Dear colleague,

To decide where in a spacer the nitride should give way to SiOCN, you need the change of capacitance that a local change of permittivity causes. With the electrode shapes held fixed, its first-order part is
\begin{equation}
\delta C=\frac{1}{V^2}\int \delta\varepsilon(\mathbf r)\,|\nabla\phi(\mathbf r)|^2\,d^3r ,
\label{main}
\end{equation}
where $\phi$ is the potential before the substitution, at the applied voltage $V$, and $\delta\varepsilon$ is the change of the absolute permittivity. One field solution therefore gives the first-order effect of every placement of the new material. I derive this twice, once from the field energy and once from the charge induced on the gate, and set out what each route assumes. Then I apply it to a model of the gate bottom corner in which the full change can be found as well.

\section*{The problem and its conventions}

I use SI units, so that $\varepsilon=\kappa\varepsilon_0$, where $\kappa$ is the relative permittivity and $\varepsilon_0$ the permittivity of the vacuum. The dielectrics fill a bounded, connected region $\Omega$, over which all volume integrals run unless marked otherwise. Its boundary is piecewise smooth and consists of the gate surface $S_g$, the source/drain surface $S_d$, and walls through which no electric flux passes. The two electrodes are equipotentials and do not touch. The unit normal $\mathbf n$ points out of $\Omega$, and so into the metal at an electrode.

The permittivity is a real, piecewise smooth scalar that lies between two positive constants and does not depend on the field. There is no free charge in $\Omega$. With $\mathbf E=-\nabla\phi$ and $\mathbf D=\varepsilon\mathbf E$, the potential obeys
\begin{equation}
\nabla\cdot(\varepsilon\nabla\phi)=0,\qquad \phi|_{S_g}=V,\qquad \phi|_{S_d}=0,
\label{bvp}
\end{equation}
with $\varepsilon\,\partial_n\phi=0$ on the walls. At an interface between dielectrics, $\phi$ and the normal component of $\mathbf D$ are continuous, so the interface terms cancel when the divergence theorem is applied piece by piece. At sharp edges I take the solution of finite energy, for which the edges add no terms of their own. Gauss's law gives the gate charge and defines the capacitance:
\begin{equation}
Q=\int_{S_g}\varepsilon\,\partial_n\phi\,dS=CV .
\label{charge}
\end{equation}

The substitution replaces $\varepsilon$ by $\varepsilon'=\varepsilon+\delta\varepsilon$, which meets the same conditions, and leaves the boundary in place. A prime marks a quantity after the substitution, at the same voltage. I write $\Delta C=C'-C$ for the full change and keep $\delta C$ for the integral \eqref{main}. The size of the substitution is measured by the relative contrast,
\begin{equation}
m(\mathbf r)=\frac{\delta\varepsilon}{\varepsilon},\qquad \eta=\sup|m|<1 .
\end{equation}
What has to be proved is that $\Delta C-\delta C$ is of order $\eta^2$, whatever the shape of the substituted region. The substitution also changes the field, and \eqref{main} contains no trace of that change, so each derivation must show where it goes.

\section*{First derivation: two bounds from the field energy}

Call a function $\chi$ admissible if it has a square-integrable gradient, equals $V$ on $S_g$ and vanishes on $S_d$. Because the electrodes stay in place, both $\phi$ and $\phi'$ are admissible. By \eqref{bvp}, $\nabla\cdot(\chi\varepsilon\nabla\phi)=\varepsilon\nabla\chi\cdot\nabla\phi$. Integrate this over $\Omega$. The walls contribute nothing because the flux vanishes there, and $S_d$ contributes nothing because $\chi$ does. The gate remains, and \eqref{charge} gives
\begin{equation}
\int\varepsilon\,\nabla\chi\cdot\nabla\phi\,d^3r=VQ=CV^2 .
\label{key}
\end{equation}
The choice $\chi=\phi$ shows that $CV^2=\int\varepsilon|\nabla\phi|^2d^3r$, which is twice the field energy. Expanding $|\nabla(\chi-\phi)|^2$ and using \eqref{key} for the cross term, we find
\begin{equation}
\int\varepsilon|\nabla\chi|^2d^3r=CV^2+\int\varepsilon|\nabla(\chi-\phi)|^2d^3r .
\label{dir}
\end{equation}
The last integral cannot be negative. This is Dirichlet's principle: among admissible functions, the true potential has the least energy.

It is convenient to normalize the original energy density and to average with it:
\begin{equation}
w=\frac{\varepsilon|\nabla\phi|^2}{CV^2},\qquad \langle a\rangle=\int a\,w\,d^3r .
\label{weight}
\end{equation}
The weight $w$ is non-negative and integrates to one. In this notation \eqref{main} reads $\delta C/C=\langle m\rangle$.

For an upper bound on $C'$, write \eqref{dir} for the new dielectric and take the old potential as the trial function. The left side becomes $\int\varepsilon'|\nabla\phi|^2d^3r=(C+\delta C)V^2$, and therefore
\begin{equation}
\Delta C=\delta C-\frac{1}{V^2}\int\varepsilon'|\nabla(\phi'-\phi)|^2d^3r\le\delta C .
\label{upper}
\end{equation}
The change of the field enters as a square, because the energy is stationary at the true potential. Equality holds when the substitution leaves the potential unchanged.

For a lower bound, put $\chi=\phi'$ in \eqref{key}. Write the integrand as the scalar product of $\sqrt{\varepsilon'}\,\nabla\phi'$ and $(\varepsilon/\sqrt{\varepsilon'})\nabla\phi$, and apply the Cauchy--Schwarz inequality:
\begin{equation}
(CV^2)^2\le\int\varepsilon'|\nabla\phi'|^2d^3r\int\frac{\varepsilon^2}{\varepsilon'}|\nabla\phi|^2d^3r .
\end{equation}
The first factor on the right is $C'V^2$. The second is $CV^2\langle(1+m)^{-1}\rangle$, since $\varepsilon/\varepsilon'=1/(1+m)$. Equality holds when the two vector fields are proportional, that is, when $\mathbf D'$ is a constant multiple of $\mathbf D$. Together with \eqref{upper}, this gives
\begin{equation}
\left\langle\frac{1}{1+m}\right\rangle^{-1}\le\frac{C'}{C}\le\langle1+m\rangle .
\label{bounds}
\end{equation}
The ratio of capacitances thus lies between the harmonic and arithmetic means of $\varepsilon'/\varepsilon$, both taken with the original energy density.

It remains to show that the two means agree to first order. The identity $1/(1+m)=1-m+m^2/(1+m)$ turns the left side of \eqref{bounds} into $1/(1+x)$, with $x=-\langle m\rangle+\langle m^2/(1+m)\rangle$. Here $1+x$ is positive, so $1/(1+x)=1-x+x^2/(1+x)\ge1-x$. Subtracting $1+\langle m\rangle$ throughout, we obtain
\begin{equation}
-\frac{\eta^2}{1-\eta}\le-\left\langle\frac{m^2}{1+m}\right\rangle\le\frac{\Delta C-\delta C}{C}\le0 .
\label{rem1}
\end{equation}
The remainder is of second order in the contrast, which proves \eqref{main}. We have its sign as well: when the permittivity is lowered, the capacitance falls by at least the first-order amount.

\section*{Second derivation: the charge induced on the gate}

Now I start again from \eqref{bvp} and \eqref{charge} and follow the charge, without using a minimum principle. The plan is to regard the new material as the old one with extra dipoles in it, and to add up the charges that these dipoles induce on the gate.

First ground both electrodes and put a unit point charge at $\mathbf r_1$ in the original dielectric. Its potential is the Green function $G(\mathbf r,\mathbf r_1)$, which obeys
\begin{equation}
\nabla\cdot(\varepsilon\nabla G)=-\delta^{(3)}(\mathbf r-\mathbf r_1),
\end{equation}
vanishes on both electrodes and sends no flux through the walls. Let $q(\mathbf r_1)=\int_{S_g}\varepsilon\,\partial_nG\,dS$ be the charge induced on the gate per unit of source charge. Green's second identity states that
\begin{equation}
\int[\phi\nabla\cdot(\varepsilon\nabla G)-G\nabla\cdot(\varepsilon\nabla\phi)]\,d^3r=\oint\varepsilon(\phi\,\partial_nG-G\,\partial_n\phi)\,dS .
\end{equation}
The left side equals $-\phi(\mathbf r_1)$. On the right, the walls and $S_d$ drop out, and on the gate $\phi=V$ and $G=0$, which leaves $Vq(\mathbf r_1)$. Hence
\begin{equation}
q(\mathbf r_1)=-\frac{\phi(\mathbf r_1)}{V}.
\label{recip}
\end{equation}
This is Green's reciprocity relation: the potential that the biased gate makes at a point tells us how much charge a source at that point draws onto the grounded gate. A dipole of moment $\boldsymbol\mu$ is the limit of two opposite charges a short distance apart. By superposition it induces the charge $-\boldsymbol\mu\cdot\nabla\phi/V$.

Next write the displacement after the substitution as
\begin{equation}
\mathbf D'=-\varepsilon\nabla\phi'+\mathbf P,\qquad \mathbf P=-\delta\varepsilon\,\nabla\phi' .
\end{equation}
The vector $\mathbf P$ is the polarization in excess of what the old material would carry in the same field. Where the permittivity is lowered, it points against the field. Let $\psi=\phi'-\phi$. Both $\mathbf D$ and $\mathbf D'$ are free of divergence, so
\begin{equation}
\nabla\cdot(\varepsilon\nabla\psi)=\nabla\cdot\mathbf P,\qquad \psi|_{S_g}=\psi|_{S_d}=0 .
\end{equation}
If $\delta\varepsilon$ vanishes near the boundary, these equations say that $\psi$ is the potential of a dipole density $\mathbf P$ placed in the original dielectric between grounded electrodes. Each volume element carries the moment $\mathbf P\,d^3r$, and the sum of the induced charges is
\begin{equation}
Q'-Q=-\frac1V\int\mathbf P\cdot\nabla\phi\,d^3r .
\label{induced}
\end{equation}

Your spacer touches the gate, so we need \eqref{induced} also when $\mathbf P$ reaches the boundary. For this purpose introduce
\begin{equation}
\mathbf J=\varepsilon'\nabla\phi'-\varepsilon\nabla\phi=\varepsilon\nabla\psi-\mathbf P .
\end{equation}
This field has no divergence and no flux through the walls, and by \eqref{charge} its flux through $S_g$ is $Q'-Q$. It follows that
\begin{equation}
\nabla\cdot(\phi\mathbf J-\psi\varepsilon\nabla\phi)=\mathbf J\cdot\nabla\phi-\varepsilon\nabla\psi\cdot\nabla\phi=-\mathbf P\cdot\nabla\phi .
\end{equation}
On integration the left side gives $V(Q'-Q)$, because $\psi$ vanishes on the electrodes. So \eqref{induced} holds in this case too. Inserting $\mathbf P$ and dividing by $V$, we reach an identity valid at finite contrast:
\begin{equation}
\Delta C=\frac{1}{V^2}\int\delta\varepsilon\,\nabla\phi\cdot\nabla\phi'\,d^3r .
\label{mixed}
\end{equation}
The two gradients have different jobs. The new field $-\nabla\phi'$ creates the extra dipoles, and the old gradient $\nabla\phi$ measures how strongly each dipole couples to the gate.

Replacing $\phi'$ by $\phi$ in \eqref{mixed} gives \eqref{main}, and we must bound the error of that step. Define the norm $\|\mathbf a\|^2=\int\varepsilon|\mathbf a|^2d^3r$. The divergence theorem applied to $\psi\mathbf J$ gives $\int\mathbf J\cdot\nabla\psi\,d^3r=0$. With the Cauchy--Schwarz and triangle inequalities, this leads to
\begin{equation}
\|\nabla\psi\|^2=-\int\delta\varepsilon\,\nabla\phi'\cdot\nabla\psi\,d^3r\le\eta\,(\|\nabla\phi\|+\|\nabla\psi\|)\,\|\nabla\psi\| .
\end{equation}
Thus $\|\nabla\psi\|\le\eta\|\nabla\phi\|/(1-\eta)$. The divergence theorem applied to $\phi\varepsilon\nabla\phi$ gives $\|\nabla\phi\|^2=CV^2$, and so
\begin{equation}
|\Delta C-\delta C|=\frac{1}{V^2}\left|\int\delta\varepsilon\,\nabla\phi\cdot\nabla\psi\,d^3r\right|\le\frac{\eta^2}{1-\eta}\,C .
\label{rem2}
\end{equation}
This proves \eqref{main} a second time. On this route the change of the field is of order $\eta$, and it reaches the gate charge multiplied by another factor $\delta\varepsilon$.

\section*{What each route assumes}

Both routes assume a linear, local dielectric and equipotential electrodes of fixed shape. The first uses the fixed shapes when it takes each potential as a trial function for the other problem. The second uses them when it sets $\psi=0$ on the electrodes. If your process also moves the gate edge or the source/drain surface, that change of geometry is not contained in \eqref{main}. A semiconductor surface is covered to the extent that you treat it as an equipotential at a fixed position.

Both routes took the dielectric to be free of charge, but a fixed charge can be admitted. By superposition it adds to the potential a part independent of $V$, and to $Q$ a constant. With $C=dQ/dV$, every step stands if $\phi$ denotes the part of the potential proportional to $V$. The field that belongs in \eqref{main} is then the field made by the applied voltage, without that of the trapped charge.

The energy route assumes, from its first inequality onward, that $\varepsilon$ and $\varepsilon'$ are real and positive. Positivity makes the stationary point a minimum and permits the square roots in the Cauchy--Schwarz step. In return, the route needs no Green function and no estimate of the changed field, and it gives the sign of the remainder. The bounds \eqref{bounds} do not use $\eta<1$, which entered in the leftmost inequality of \eqref{rem1}. The quantity bounded is an energy divided by $V^2/2$. With more than two electrodes, the argument therefore applies as it stands to the capacitance of the gate against all the others tied together.

The charge route assumes superposition and reciprocity. Reciprocity rests on the cancellation of the terms $\varepsilon\nabla\phi\cdot\nabla G$ in Green's identity, which holds for a scalar permittivity and for a symmetric tensor. No sign of $\varepsilon$ was used on the way to \eqref{mixed}. That identity therefore also holds for complex permittivities in a quasistatic measurement, provided both boundary problems have solutions, and its scalar product then carries no complex conjugation. Positivity and $\eta<1$ entered afterwards, in the estimate that led to \eqref{rem2}.

The charge route also allows the driven electrode to differ from the one on which you collect the charge. Let $u_i$ be the potential divided by the applied voltage when electrode $i$ is driven and the others are grounded, and let $C_{ij}=\partial Q_i/\partial V_j$. The same Green identity replaces \eqref{recip} by $q_i=-u_i$, while the dipoles are created by the field of electrode $j$. To first order,
\begin{equation}
\delta C_{ij}=\int\delta\varepsilon\,\nabla u_i\cdot\nabla u_j\,d^3r .
\label{multi}
\end{equation}
The coupling between gate and drain in a guarded measurement is $-C_{gd}$, and its weight is not a square. On a third, grounded electrode both $u_g$ and $u_d$ vanish, and by the maximum principle both are non-negative in the dielectric. At a smooth point of that electrode where neither gradient vanishes, the two gradients are therefore parallel. Lowering the permittivity in a small neighborhood of that point makes $\delta C_{gd}$ negative and so raises the coupling. For a guarded measurement you should use \eqref{multi}. In what follows I return to two terminals.

\section*{Where to put the low-$k$ material}

Let the original spacer have a uniform permittivity $\varepsilon_s$, and replace it in a region $A$ by $\lambda\varepsilon_s$, with $0<\lambda<1$. Then $m=-(1-\lambda)$ in $A$ and zero elsewhere, and \eqref{main} becomes
\begin{equation}
\frac{\delta C}{C}=-(1-\lambda)\,p,\qquad p=\int_A w\,d^3r .
\label{share}
\end{equation}
The number $p$ is the share of the original field energy stored in $A$. Suppose you may replace a given volume. Choose it so that the field everywhere inside is at least as strong as anywhere in the rest of the spacer. Any other choice of equal volume trades part of this region for one of no greater field, and cannot increase $p$. This is the sense in which the substitution helps most where the original field is strongest: to first order, at equal volume and equal drop of permittivity.

For a finite contrast, denote the fractional drop by $d=-\Delta C/C$. Since $\langle(1+m)^{-1}\rangle=1-p+p/\lambda$, the bounds \eqref{bounds} give
\begin{equation}
(1-\lambda)\,p\le d\le\frac{(1-\lambda)\,p}{\lambda+(1-\lambda)\,p}.
\label{drop}
\end{equation}
A region $A$ is therefore certain to give a larger drop than a region $B$ if its lower limit exceeds the upper limit of $B$, that is, if
\begin{equation}
p_A>\frac{p_B}{\lambda+(1-\lambda)\,p_B}.
\label{rank}
\end{equation}
When the two intervals overlap, the first-order ranking can be reversed, as the following model shows.

\section*{A model of the gate bottom corner}

Take a structure that is uniform along the gate edge, and count capacitances and volumes per unit length of that edge. In polar coordinates the source/drain surface is the plane $\theta=0$ and the gate sidewall is the plane $\theta=\pi/2$. The spacer fills the quarter annulus $r_1<r<r_2$ between them. The inner radius keeps the electrodes apart at the bottom corner, and both arcs are walls without flux. The solution of \eqref{bvp} is
\begin{equation}
\phi=\frac{2}{\pi}\,V\theta,\qquad|\nabla\phi|=\frac{2}{\pi}\,\frac{V}{r},\qquad C=\frac{2\varepsilon_s}{\pi}\ln\frac{r_2}{r_1},
\end{equation}
where $C$ follows from integrating $\varepsilon_s|\nabla\phi|$ along the sidewall. The weight \eqref{weight} is $w=2/[\pi r^2\ln(r_2/r_1)]$, so the sensitivity per unit volume falls as the inverse square of the distance from the corner.

First replace a shell $a<r<b$ that reaches from one electrode to the other. Integrating $w$ gives
\begin{equation}
p=\frac{\ln(b/a)}{\ln(r_2/r_1)} .
\end{equation}
The field runs along the new interfaces and has no component across them, so the old potential still solves the problem. Equality holds in \eqref{upper}, and the drop is $d=(1-\lambda)p$, the lower limit in \eqref{drop}.

Next replace a sector of angle $f\pi/2$ along the gate sidewall, from $r_1$ to $r_2$. The weight does not depend on $\theta$, so $p=f$. The field now crosses the interface at right angles. Continuity of the displacement makes the slope $\partial_\theta\phi'$ larger in the sector than in the rest by the factor $1/\lambda$. The two voltage drops must add to $V$, which fixes the slope in the unchanged part at $\frac{2}{\pi}\,V/(1-f+f/\lambda)$. Hence
\begin{equation}
\frac{C'}{C}=\frac{1}{1-f+f/\lambda},\qquad d=\frac{(1-\lambda)f}{\lambda+(1-\lambda)f}.
\end{equation}
This is the upper limit in \eqref{drop}. Both limits are attained, so neither can be improved from a knowledge of $p$ and $\lambda$ alone. The identity \eqref{mixed} explains the difference between the two shapes: the field in the shell is unchanged, while that in the sector has grown by $1/[\lambda+(1-\lambda)f]$. As $f\to0$ this factor tends to $1/\lambda$. Making the replaced layer thin thus does not make the relative error of \eqref{main} vanish.

For numbers I assume a relative permittivity of 7 for the model nitride and 5 for the model SiOCN, and I assume the radii $r_1$ = 1 nm and $r_2$ = 8 nm. All the results below belong to this model. They start from $\lambda$ = 0.714 and $C$ = 82.0 pF/m, with a sensitivity per unit volume that is 64 times as large at the inner arc as at the outer one.

In each case let us replace the same fraction $f$ = 0.25 of the spacer volume. For a shell this requires $b^2-a^2=f(r_2^2-r_1^2)$. I compare the sector with three shells: one at the corner, one starting at 2.5 nm, and one ending at the outer arc.

\begin{center}
\begin{tabular}{lcccc}
Placement & Radii (nm) & $p$ & $-\delta C/C$ (\%) & $d$ (\%) \\
\hline
Corner shell & 1.00 to 4.09 & 0.678 & 19.4 & 19.4 \\
Middle shell & 2.50 to 4.69 & 0.303 & 8.6 & 8.6 \\
Sector & 1.00 to 8.00 & 0.250 & 7.1 & 9.1 \\
Outer shell & 6.95 to 8.00 & 0.068 & 1.9 & 1.9
\end{tabular}
\end{center}

The same amount of new material removes 10.0 times as much capacitance at the corner as at the outer arc. The corner shell satisfies \eqref{rank} against each of the other three placements, so you could have ranked it first among them from the original field alone. The middle shell and the sector do not satisfy that criterion. The shell holds the larger share of the energy and wins at first order, but the sector gives the larger full drop, because the field crosses its interface.

You can also read \eqref{drop} backwards, for any geometry that meets our premises. If you measure the fractional drop $d$ between two structures with the same electrodes, and know $\lambda$, then solving each inequality for $p$ gives
\begin{equation}
\frac{\lambda\,d}{(1-\lambda)(1-d)}\le p\le\frac{d}{1-\lambda}.
\end{equation}
With the assumed permittivities, a made-up reading of 12\% would mean that the replaced region held between 34.1\% and 42.0\% of the field energy of the original structure.

How closely do the energy share $p$ and the full drop $d$ determine each other? The plot shows the two limits in \eqref{drop} at $\lambda$ = 0.714, with the four placements at $f$ = 0.25: the shells lie on the lower limit, while the sector lies on the upper one and gives a larger drop than the middle shell despite its smaller share. The horizontal line is the made-up reading of 12\%, which crosses the two limits at the ends of the range of $p$ just found.

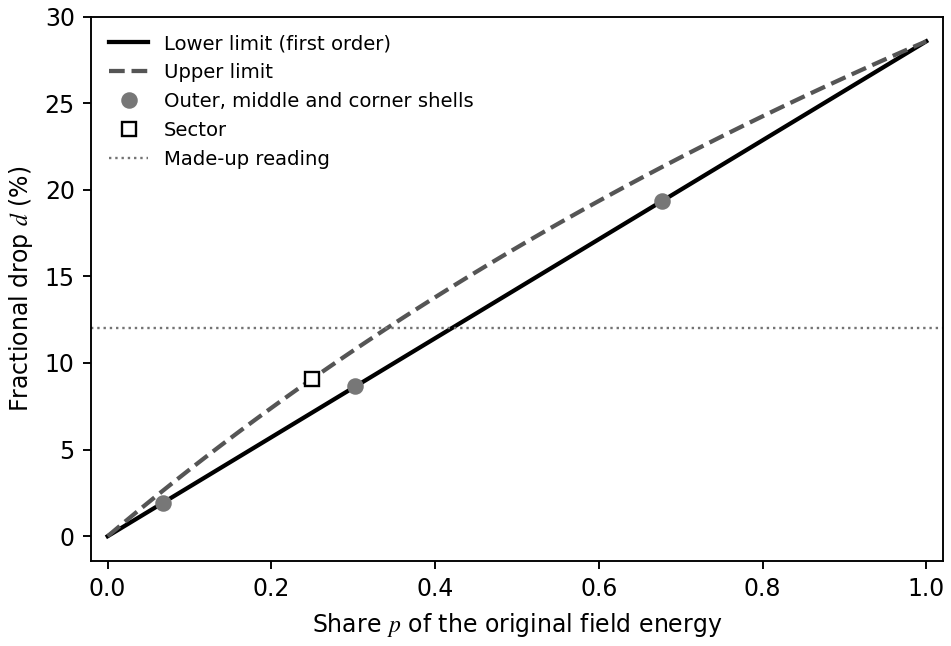

